Dear colleague,

A series of TiN/HfO₂/TiN capacitors with different oxide thicknesses contains the contribution that a TiN gate makes to the equivalent oxide thickness (EOT). I show you here how to extract it, what it determines about the metal, and how the errors of the data carry through. All data are made up for this exercise and rounded as data are. "TiN" stands for a model metal and "HfO₂" for a model dielectric, so every inferred parameter belongs to the model and not to the real materials.

Suppose you have five planar capacitors, each with two identical electrodes. You record the oxide thickness t and, with a signal of amplitude 50 mV, the capacitance per area C:

t (nm)    C (µF/cm²)
2    5.82
4    3.49
6    2.52
8    1.95
10    1.61

Each capacitance has an independent relative error with standard deviation r = 0.5 %. Two further errors are common to all five samples. The thickness scale has an unknown offset with standard deviation s_δ = 0.05 nm, and the area calibration has an unknown relative error with standard deviation s_g = 1 %. Differences between thicknesses are taken as free of error.

Suppose also that a calculation of the same interface gives the charge density that a bias induces in the metal. Its magnitude p, in arbitrary units, at depth x below the interface is:

x (nm)    p
0.05    0.63
0.15    0.23
0.25    0.096
0.35    0.035

Each p has an independent relative error with standard deviation r_p = 4 %. All these errors have zero mean and are mutually independent, and I propagate them to first order. The unknowns are the permittivity of the oxide, the EOT of one electrode, and the screening length, background permittivity and Fermi-level density of states of the metal.

First the model. I use SI units, write q > 0 for the elementary charge, and write each absolute permittivity as ε = κε₀ with κ the relative one. The EOT of a capacitance per area C is ε_s/C, with an assumed reference value κ_s = 3.9 for SiO₂. The oxide is uniform and linear, with permittivity ε_ox. It carries no current and holds no charge that changes with bias. Work functions and interface dipoles are independent of bias, so they drop out when we consider changes produced by the signal.

Each electrode is a half-space of degenerate electrons in a background of uniform permittivity ε_b, which describes all polarisation other than that of the mobile electrons. The electrons respond locally: their density at a point is set by the position of the Fermi level relative to the bands at that point. They also respond linearly: the density of states D, per volume and per energy with both spins counted, is constant over the energies that the signal sweeps. These premises define the local linear Thomas-Fermi model and are the range of validity of what follows.

Let φ(x) be the change of electrostatic potential at depth x, measured from its value deep inside the same electrode. Since no current flows, the Fermi level is flat within the electrode. The bands shift by −qφ, the electron density rises by qDφ, and the induced charge density is ρ = −q²Dφ. Poisson's equation becomes

ε_b φ″ = q²Dφ.

The solution that vanishes deep in the metal is

φ(x) = φ(0) exp(−x/λ),   λ = √(ε_b/(q²D)).   (1)

Integrating ρ over depth gives the charge per area on the electrode,

Q = −q²Dλ φ(0) = −(ε_b/λ) φ(0).

The surface of a positively charged electrode therefore lies below its interior in potential, by Qλ/ε_b. This drop is that of a capacitance per area

C_m = ε_b/λ = q√(ε_b D).   (2)

Now go from the interior of the positive electrode to the interior of the negative one. The potential falls by Qλ/ε_b in the first metal, by Qt/ε_ox in the oxide, and by Qλ/ε_b in the second metal. Both interiors stay neutral and keep their chemical potentials, so the sum of the three drops is the change of applied voltage. Hence 1/C = t/ε_ox + 2/C_m, and the EOT of the capacitor, y = ε_s/C, is a straight line in t:

y = a + bt,   b = κ_s/κ_ox,   a = 2t_m.   (3)

Here t_m is the EOT of one electrode,

t_m = ε_s λ/ε_b = ε_s/(q√(ε_b D)).   (4)

To invert the data, convert each capacitance to y_i = ε_s/C_i, which has the independent error s_i = r y_i. I minimise χ² = Σ w_i (y_i − a − bt_i)² with weights w_i = 1/s_i², treated as fixed numbers. Define W = Σ w_i, the weighted means ⟨t⟩ = Σ w_i t_i/W and ⟨y⟩ = Σ w_i y_i/W, and S = Σ w_i (t_i − ⟨t⟩)². Setting the derivatives of χ² with respect to a and b to zero gives

b = Σ w_i (t_i − ⟨t⟩) y_i/S,   a = ⟨y⟩ − b⟨t⟩.   (5)

Your data give ⟨t⟩ = 3.587 nm, ⟨y⟩ = 0.9038 nm, b = 0.1949 and a = 0.2047 nm. The converted values and their residuals, in units of s_i, are:

t (nm)    y (nm)    (y − a − bt)/s_i
2    0.593    -0.41
4    0.989    1.03
6    1.370    -0.56
8    1.771    0.78
10    2.145    -0.83

The minimum is χ² = 2.8, against an expectation of 3 for five points and two fitted parameters.

Both ⟨y⟩ and b are linear in the y_i, so their variances follow by summing the squared coefficients times s_i². This gives 1/W for ⟨y⟩ and 1/S for b. Their covariance is Σ w_i (t_i − ⟨t⟩)/(WS), which vanishes by the definition of ⟨t⟩. The independent errors thus give the intercept the variance 1/W + ⟨t⟩²/S, in which the second term comes from extrapolating the line from ⟨t⟩ to zero thickness.

The common errors act differently. Let every reported thickness exceed the true one by δ, and let every reported capacitance be 1 + g times the true one. The line you record is then

y = [a + b(t − δ)]/(1 + g),

with a and b the true values. It is still straight, and the residuals and the s_i scale by the same factor, so χ² cannot reveal either error. To first order the fitted intercept shifts by −bδ − ag and the fitted slope by −bg. Adding the variances of the independent sources, we have

s_a² = 1/W + ⟨t⟩²/S + b²s_δ² + a²s_g²,
s_b² = 1/S + b²s_g².   (6)

The contributions to s_a are 0.0042 nm from the scatter of the capacitances, 0.0097 nm from the thickness offset and 0.0020 nm from the area. In quadrature they make s_a = 0.0108 nm. By (3), the relative error of κ_ox is s_b/b and that of t_m is u_m = s_a/a = 5.3 %. The first results are

κ_ox = 20.0 ± 0.2,
t_m = 0.102 ± 0.005 nm,

and the electrode capacitance is C_m = ε_s/t_m = 33.7 µF/cm², with the same relative error as t_m.

The thickness offset is the largest of the three contributions. If you removed the scatter of the capacitances altogether, u_m would still be 4.9 %. To bring the offset term down to the present scatter term, you would have to fix the zero of the thickness scale to 0.022 nm.

What does t_m tell us about the metal? Equation (4) contains ε_b and D through their product, so the capacitances determine

κ_b D = ε_s²/(ε₀q²t_m²) = 8.0 × 10²² eV⁻¹ cm⁻³,   (7)

with a relative error 2u_m = 11 %. They cannot separate the factors. An assumed κ_b = 2 would give D = 4.0 × 10²² eV⁻¹ cm⁻³ and λ = 0.052 nm. An assumed κ_b = 8 would give D = 1.0 × 10²² eV⁻¹ cm⁻³ and λ = 0.21 nm. These two metals produce the same capacitance at every oxide thickness, so further samples would not tell them apart.

The charge profile supplies the missing relation, because λ depends on the ratio of ε_b to D. Since ρ is proportional to φ, equation (1) gives

ln p = constant − x/λ.

The arbitrary unit of p and any common shift of the depth origin go into the constant. Each ln p has the error r_p, so the fit (5) applies with equal weights. With ⟨x⟩ the mean depth and X = Σ (x_j − ⟨x⟩)²,

1/λ = −Σ (x_j − ⟨x⟩) ln p_j/X,   u_λ = λ r_p/√X,   (8)

where u_λ is the relative error of λ, equal to that of the slope. The result is

λ = 0.105 ± 0.002 nm,

so u_λ = 1.9 %. This fit has χ² = 2.3, against an expectation of 2.

Equation (4) now gives ε_b, and (1) then gives D:

κ_b = κ_s λ/t_m,   D = ε_s/(q²λt_m).   (9)

The reference κ_s cancels from both, as it does from κ_ox, because t_m and b are proportional to it. Taking logarithms shows how small changes Δ carry through:

Δ ln κ_b = Δ ln λ − Δ ln t_m,
Δ ln D = −Δ ln λ − Δ ln t_m.

The two data sets are independent, so κ_b and D have the same relative error, √(u_m² + u_λ²) = 5.6 %. The covariance of their logarithms is u_m² − u_λ², and their correlation coefficient is

(u_m² − u_λ²)/(u_m² + u_λ²) = 0.78.   (10)

It is positive because u_m exceeds u_λ and an error in t_m moves both parameters the same way. The inferred metal has

κ_b = 3.99 ± 0.22,
D = 2.01 × 10²² eV⁻¹ cm⁻³, with a standard error of 1.1 × 10²¹ eV⁻¹ cm⁻³.

You need the correlation (10) whenever you combine them. With it, the relative error of their product returns to 2u_m, as in (7), and that of their ratio to 2u_λ.

Equation (9) combines two constraints, which I plot as D against κ_b, without their errors. Every metal on the hyperbola (7) has t_m = 0.102 nm and gives the same capacitances, while every metal on the straight line D = κ_b ε₀/(q²λ²) has λ = 0.105 nm and gives the same shape of the charge profile. Neither data set selects a point on its own curve, but the two curves cross only once, at κ_b = 3.99 and D = 2.01 × 10²² eV⁻¹ cm⁻³.

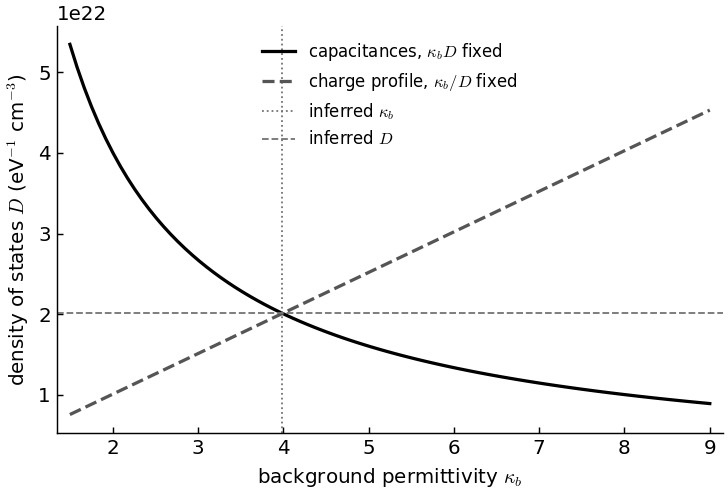

We can now put a number on the premise of linear response. Each electrode takes the fraction t_m/(a + bt) of the signal, which is largest in the thinnest capacitor. There the drop in one electrode has an amplitude of 8.6 mV. The analysis therefore presupposes that D is constant within 8.6 meV of the Fermi level.

The premise of a uniform oxide enters the intercept directly. Suppose that a layer of thickness d and relative permittivity κ_i lies at each interface and is counted in t. Replacing a thickness 2d of the oxide by these layers leaves the slope unchanged and turns the intercept into

a = 2t_m + 2κ_s d (1/κ_i − 1/κ_ox).   (11)

With an assumed κ_i = 8, layers of d = 0.35 nm would supply the whole measured intercept. The thickness series cannot distinguish them from screening in the metal. If you admit such layers with κ_i < κ_ox, then a/2 is an upper limit on t_m, and the values of κ_b and D from (9) are lower limits, within the errors given. Their ratio, κ_b/D = q²λ²/ε₀, is unaffected because it comes from the profile.

Finally, return to the uniform oxide and take a single TiN gate on HfO₂ of true thickness t_g = 2 nm. Whatever lies beneath the oxide adds its own series term. The gate and the oxide together contribute the EOT

E = bt_g + a/2 = ⟨y⟩/2 + b(t_g − ⟨t⟩/2).

The second form is written in the uncorrelated quantities ⟨y⟩ and b. The common errors shift E by −bδ/2 − Eg, so

s_E² = 1/(4W) + (t_g − ⟨t⟩/2)²/S + b²s_δ²/4 + E²s_g².   (12)

Your data give E = 0.492 ± 0.007 nm, of which the electrode accounts for 21 %. To recover the EOT that this oxide would have under a gate with zero screening length, you would have to thin it by t_m/b = λκ_ox/κ_b = 0.53 nm.